# The field at an Al(100) surface nucleus from the potential in its atomic sphere

A full-potential linearised augmented-plane-wave calculation divides space into spheres around the nuclei and an interstitial region. Inside a sphere, the Coulomb potential is fixed by the enclosed charge and by the potential on the surface. We derive this relation and then run it backwards. From six samples of the $l=1$ potential around a model Al(100) surface atom, we infer the displacement of the electrons, the field at the nucleus and the uncertainty of both.

## 1. Conventions

Formulas are in Hartree atomic units, with $e=4\pi\varepsilon_0=1$; numerical results are converted to laboratory units. A point nucleus of charge $Z$ sits at the centre of a sphere of radius $R$ that contains no other nucleus. The electron number density $\rho$ is counted positive and is taken to be bounded.

$V$ is the Coulomb potential energy of an electron, which is minus the electrostatic potential. It contains no exchange-correlation part. The electric field is therefore $+\nabla V$, and Poisson's equation reads

$$\nabla^2V=-4\pi\rho+4\pi Z\,\delta^3(\mathbf r).$$

Expand both functions in orthonormal spherical harmonics, $V=\sum V_{lm}(r)Y_{lm}$ and $\rho=\sum\rho_{lm}(r)Y_{lm}$. Away from the nucleus each component obeys

$$\frac1{r^2}\frac{d}{dr}\left(r^2\frac{dV_{lm}}{dr}\right)-\frac{l(l+1)}{r^2}V_{lm}=-4\pi\rho_{lm}.\tag{1}$$

The surface values $V_{lm}(R)$ are the boundary data. They include the contributions of all charges, inside and outside the sphere.

## 2. The Dirichlet Green function

Let $g_l(r,s)$ solve (1) for a shell source $\delta(r-s)/s^2$ in place of $\rho_{lm}$. We require it to be regular at the origin and zero at $r=R$, as inside a grounded sphere.

The source-free solution that is regular at the origin is $r^l$. The one that vanishes at $R$ is $r^{-l-1}-r^l/R^{2l+1}$. Write $r_<$ and $r_>$ for the smaller and the larger of $r$ and $s$. A function with the required form on each side, continuous at $r=s$, is

$$g_l(r,s)=K\left[\frac{r_<^l}{r_>^{l+1}}-\frac{r^ls^l}{R^{2l+1}}\right].$$

Integrating (1) across the shell shows that $\partial g_l/\partial r$ must jump by $-4\pi/s^2$. The second term in the bracket, called the image term, is smooth. The slope of the first changes from $l/s^2$ to $-(l+1)/s^2$, so $K=4\pi/(2l+1)$.

Now superpose the shells and add the source-free solution $V_{lm}(R)(r/R)^l$, which supplies the boundary value. The nucleus acts as an $l=0$ source at $s=0$ with weight $\int\rho_{00}s^2ds=-Z/\sqrt{4\pi}$, and this weight multiplies $g_0(r,0)=4\pi(1/r-1/R)$. The result is

$$\begin{aligned}V_{lm}(r)={}&V_{lm}(R)\left(\frac rR\right)^l+\frac{4\pi}{2l+1}\int_0^R\rho_{lm}(s)\left[\frac{r_<^l}{r_>^{l+1}}-\frac{r^ls^l}{R^{2l+1}}\right]s^2\,ds\\&-\delta_{l0}\,Z\sqrt{4\pi}\left(\frac1r-\frac1R\right).\end{aligned}\tag{2}$$

This solution is unique. The difference of two solutions is harmonic inside the sphere and zero on its surface, so it vanishes by the maximum principle.

## 3. The $l=1$ channel and the field at the nucleus

Let $z$ point along the surface normal into the vacuum, and assume that the site has a fourfold rotation axis along $z$. A quarter turn multiplies $Y_{1,\pm1}$ by a phase different from one, so the coefficients with $m=\pm1$ vanish. The $l=1$ parts of the potential and density are then $v(r)\cos\theta$ and $n(r)\cos\theta$, where $v=\sqrt{3/4\pi}\,V_{10}$ and $n=\sqrt{3/4\pi}\,\rho_{10}$.

With the boundary value $b=v(R)$, equation (2) becomes

$$v(r)=b\frac rR+\frac{4\pi}{3}\left[\frac1{r^2}\int_0^r n\,s^3ds+r\int_r^R n\,ds-\frac r{R^3}\int_0^R n\,s^3ds\right].\tag{3}$$

The first moment of the electrons in the sphere is

$$p=\int z\,\rho\,d^3r=\frac{4\pi}3\int_0^R n\,s^3ds.$$

It has the dimension of length, and the electric dipole moment is $-ep$. The image term in (3) equals $-pr/R^3$. It removes from $br/R$ the share that the enclosed electrons themselves contribute to the boundary value.

Once the nucleus's own potential is taken out, the gradient of $V$ at the origin comes from the part linear in $\mathbf r$, which is pure $l=1$. For bounded $n$ the first term in the bracket of (3) is at most of order $r^2$ and has no slope at the origin. The scaled slope $S=R\,v'(0)$, an energy, is therefore

$$S=b+\frac{4\pi R}3\int_0^R n(s)\left(1-\frac{s^3}{R^3}\right)ds.\tag{4}$$

In laboratory units the field at the nucleus is $E_z=S/(eR)$, and the electrostatic force on the nucleus is $F_z=ZS/R$.

## 4. Model and data

We build the density from polarised balls. A ball of radius $a\le R$ and moment $p$ has the assumed profile

$$n(s)=\frac{15\,p\,s}{4\pi a^5}\quad(s<a),\qquad n(s)=0\quad(s>a).$$

Introduce $x=r/R$, $\alpha=a/R$ and the energy $u=p/R^2$, which is $e^2p/(4\pi\varepsilon_0R^2)$ in laboratory units. The integrals in (3) are integrals of powers, and the ball contributes $u\,f(x,\alpha)$ to $v$, with

$$f(x,\alpha)=\begin{cases}\dfrac{5x}{2\alpha^3}-\dfrac{3x^3}{2\alpha^5}-x,&x\le\alpha,\\[2ex]\dfrac1{x^2}-x,&x\ge\alpha.\end{cases}\tag{5}$$

The model has two balls. A valence ball of strength $u_v$ fills the sphere, so its shape is $f(x,1)=\tfrac32x(1-x^2)$. A core ball of strength $u_c$ has an unknown relative radius $\alpha$. Equations (3) and (4) give

$$v=b\,x+u_v\,f(x,1)+u_c\,f(x,\alpha),\tag{6}$$

$$S=b+\frac32u_v+u_c\left(\frac5{2\alpha^3}-1\right).\tag{7}$$

Take $Z=$ 13 and an assumed sphere radius of 1.2 Å. The following values stand for the output of a slab calculation. They were made for this exercise and are rounded to a step $h$ of 0.1 meV, so the results drawn from them belong to the model and are not properties of aluminium.

| $i$ | $x_i$ | $v_i$ (meV) |
|---|---|---|
| 0 | 0.1 | 9.2 |
| 1 | 0.3 | 124.9 |
| 2 | 0.4 | 197.7 |
| 3 | 0.6 | 387.4 |
| 4 | 0.8 | 671.5 |
| 5 | 1.0 | 1085.0 |

Assume that the core ball ends between the first two samples, $x_0<\alpha<x_1$. **The problem is to find $b$, $u_v$, $u_c$ and $\alpha$, and from them the force on the nucleus with its standard error.**

## 5. Inversion

### The five outer samples

Outside the core ball, (5) does not contain $\alpha$. The samples $i=1,\dots,5$ are therefore linear in the parameter vector $\boldsymbol\beta=(b,u_v,u_c)^{\mathsf T}$. Collect them in a vector $\mathbf y$, and let $A$ be the $5\times3$ matrix with rows

$$\left(x_i,\quad\tfrac32x_i(1-x_i^2),\quad x_i^{-2}-x_i\right).$$

Minimising $|\mathbf y-A\boldsymbol\beta|^2$ gives the normal equations $A^{\mathsf T}A\boldsymbol\beta=A^{\mathsf T}\mathbf y$, whose solution is

$$\boldsymbol\beta=CA^{\mathsf T}\mathbf y,\qquad C=(A^{\mathsf T}A)^{-1}.\tag{8}$$

The data give $b=$ 1084.99 meV, $u_v=$ -452.29 meV and $u_c=$ -1.423 meV. Every residual is smaller than half a rounding step, so the fitted curve rounds back to the tabulated values.

The corresponding moments are $p_v=$ −0.04523 Å and $p_c=$ −1.42 × 10⁻⁴ Å. Both are negative: the model's electrons are displaced towards the bulk.

### The inner sample

The radius $\alpha$ enters the single remaining equation, (6) at $x_0$. If that equation can be satisfied, its residual is zero and (8) also minimises the sum of squares over all six samples. It requires

$$f(x_0,\alpha)=\frac{v_0-b\,x_0-u_v\,f(x_0,1)}{u_c},\tag{9}$$

and the right side is 22.58. From (5),

$$f_\alpha\equiv\frac{\partial f(x_0,\alpha)}{\partial\alpha}=-\frac{15x_0}{2\alpha^4}\left(1-\frac{x_0^2}{\alpha^2}\right),\tag{10}$$

which is negative for $\alpha>x_0$. The left side of (9) thus falls monotonically, from 99.9 at $\alpha=x_0$ to 8.54 at $\alpha=x_1$. The required value lies between these limits, so there is one root in the interval. It is $\alpha=$ 0.2122, a core radius of 0.255 Å.

### The field and the force

The three terms of (7) are:

| Term | Contribution to $S$ (meV) |
|---|---|
| Boundary value | 1085.0 |
| Valence ball | -678.4 |
| Core ball | -371.0 |
| Sum | 35.6 |

The core moment is less than a hundredth of the valence moment. Its contribution to $S$ is nevertheless more than half as large as that of the valence ball, because (7) weights it with $\alpha^{-3}$.

The field at the nucleus is 0.297 V/nm. The force is 0.386 eV/Å, directed towards the vacuum.

Dropping the image term from (3) at fixed $b$ and density would count the enclosed electrons twice. The force would change by $Z(u_c+u_v)/R=$ −4.92 eV/Å, enough to reverse its sign.

## 6. How the errors carry through

Treat the rounding errors $\epsilon_i$ as independent and uniform between $-h/2$ and $h/2$, and take the radii as free of error. Each $\epsilon_i$ then has zero mean and variance $\sigma^2=h^2/12$, so $\sigma=$ 0.0289 meV. The errors of $\alpha$ and $S$ are worked out to first order in the $\epsilon_i$.

### Linear parameters

Let $\boldsymbol\epsilon$ hold the five outer errors. By (8), $\delta\boldsymbol\beta=CA^{\mathsf T}\boldsymbol\epsilon$, and the covariance matrix is

$$\langle\delta\boldsymbol\beta\,\delta\boldsymbol\beta^{\mathsf T}\rangle=\sigma^2CA^{\mathsf T}AC=\sigma^2C.$$

The residual vector is $(\mathbb 1-ACA^{\mathsf T})\boldsymbol\epsilon$. The matrix in front is a projector of trace $5-3=2$, so $\chi^2=|\mathbf y-A\boldsymbol\beta|^2/\sigma^2$ has mean 2 if the model holds. The fit gives $\chi^2=$ 1.5.

### Core radius

Varying (6) at $x_0$ gives

$$\epsilon_0=\mathbf k\cdot\delta\boldsymbol\beta+u_cf_\alpha\,\delta\alpha,\qquad\mathbf k=\big(x_0,\ f(x_0,1),\ f(x_0,\alpha)\big)^{\mathsf T}.\tag{11}$$

The inner sample was not used in (8), so $\epsilon_0$ and $\delta\boldsymbol\beta$ are independent and their variances add:

$$\sigma_\alpha=\frac{\sigma\sqrt{1+\mathbf k^{\mathsf T}C\,\mathbf k}}{|u_cf_\alpha|}.$$

| Parameter | Estimate | Standard error |
|---|---|---|
| $b$ (meV) | 1084.995 | 0.028 |
| $u_v$ (meV) | -452.294 | 0.058 |
| $u_c$ (meV) | -1.4234 | 0.0035 |
| $\alpha$ | 0.21221 | 0.00019 |

### Force

Varying (7) gives

$$\delta S=\mathbf q\cdot\delta\boldsymbol\beta-\frac{15u_c}{2\alpha^4}\,\delta\alpha,\qquad\mathbf q=\left(1,\ \frac32,\ \frac5{2\alpha^3}-1\right)^{\mathsf T}.$$

Eliminate $\delta\alpha$ with (11) and insert (10). The factor $15u_c/(2\alpha^4)$ cancels, leaving

$$\delta S=w\,\epsilon_0+\mathbf d\cdot\delta\boldsymbol\beta,\qquad w=\frac1{x_0\,(1-x_0^2/\alpha^2)},\qquad\mathbf d=\mathbf q-w\,\mathbf k.$$

The two terms are independent, so the standard error of the force is

$$\sigma_F=\frac{Z\sigma}{R}\sqrt{w^2+\mathbf d^{\mathsf T}C\,\mathbf d}.\tag{12}$$

Here $w=$ 12.9, and the model's force is

**$F_z=$ 0.386 ± 0.004 eV/Å.**

Three consequences follow from (12).

- **Correlations matter.** Adding the four parameter errors in quadrature, as if they were independent, would overstate $\sigma_F$ by a factor of 3.6.
- **The inner sample dominates.** The term $w^2$ supplies 94 % of the variance. The gain $w$ diverges as $x_0\to0$, where the signal vanishes, and as $x_0\to\alpha$, where $f_\alpha$ vanishes. Its denominator is largest at $x_0=\alpha/\sqrt3=$ 0.123, where $w=3\sqrt3/(2\alpha)=$ 12.2.
- **The error scales with the rounding step.** At the same sampling radii, a target standard error of 1 meV/Å calls for a step no larger than 0.024 meV.

## 7. What the samples leave undetermined

Equation (12) holds for the assumed density profile. To see what this premise contributes, add two further balls with strengths $+U$ and $-U$ and relative radii $x_0/2$ and $x_0$. Every sample lies at or beyond the edge of both. By the second line of (5) their potentials cancel there, and none of the six values changes.

Their contributions to (4) do not cancel:

$$\Delta S=\frac{5U}2\left(\frac8{x_0^3}-\frac1{x_0^3}\right)=\frac{35\,U}{2x_0^3}.$$

The choice $U=-2x_0^3S/35$, which is 0.14 % of $u_c$, brings the force to zero while fitting the data equally well. The six samples alone therefore do not determine the force. Its value and the standard error (12) are conditional on the assumed two-ball profile.

The curves of $v/x$ with and without the added pair separate only below $x_0=$ 0.1, where there is no sample to tell them apart. As $x\to0$ each tends to its own scaled slope $S$, which is 35.6 meV for the two-ball fit and zero once the pair is added. Leaving out the core ball at the same $b$ and $u_v$ raises this limit to 406.6 meV, but that change is detectable: the curve misses the three innermost samples shown.

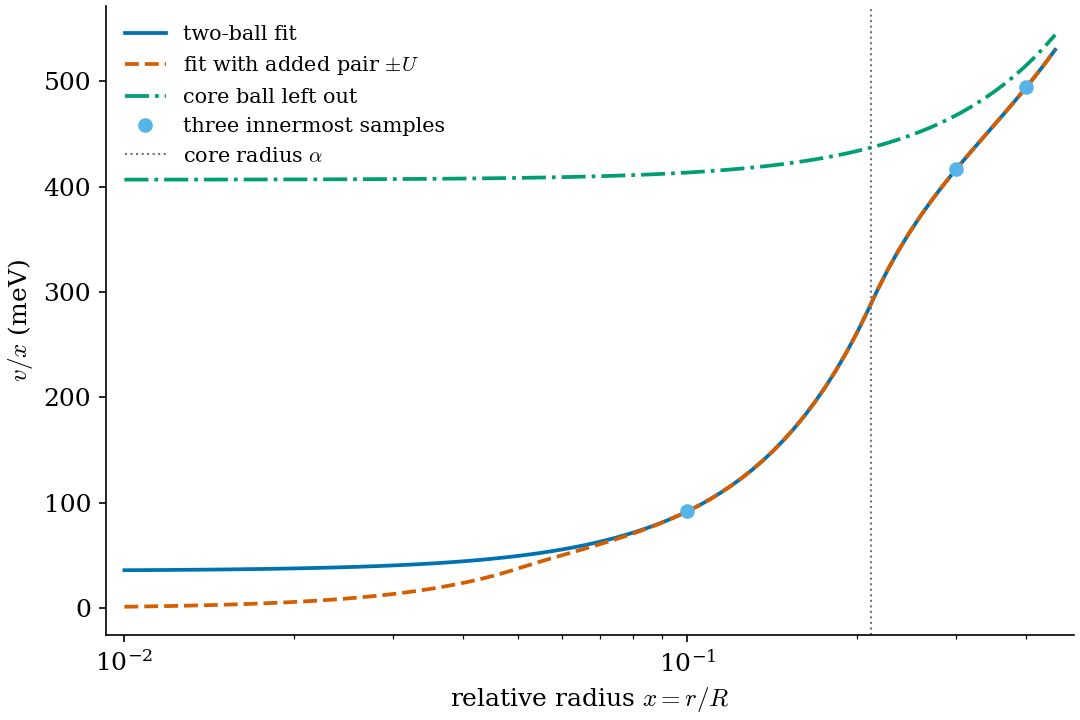

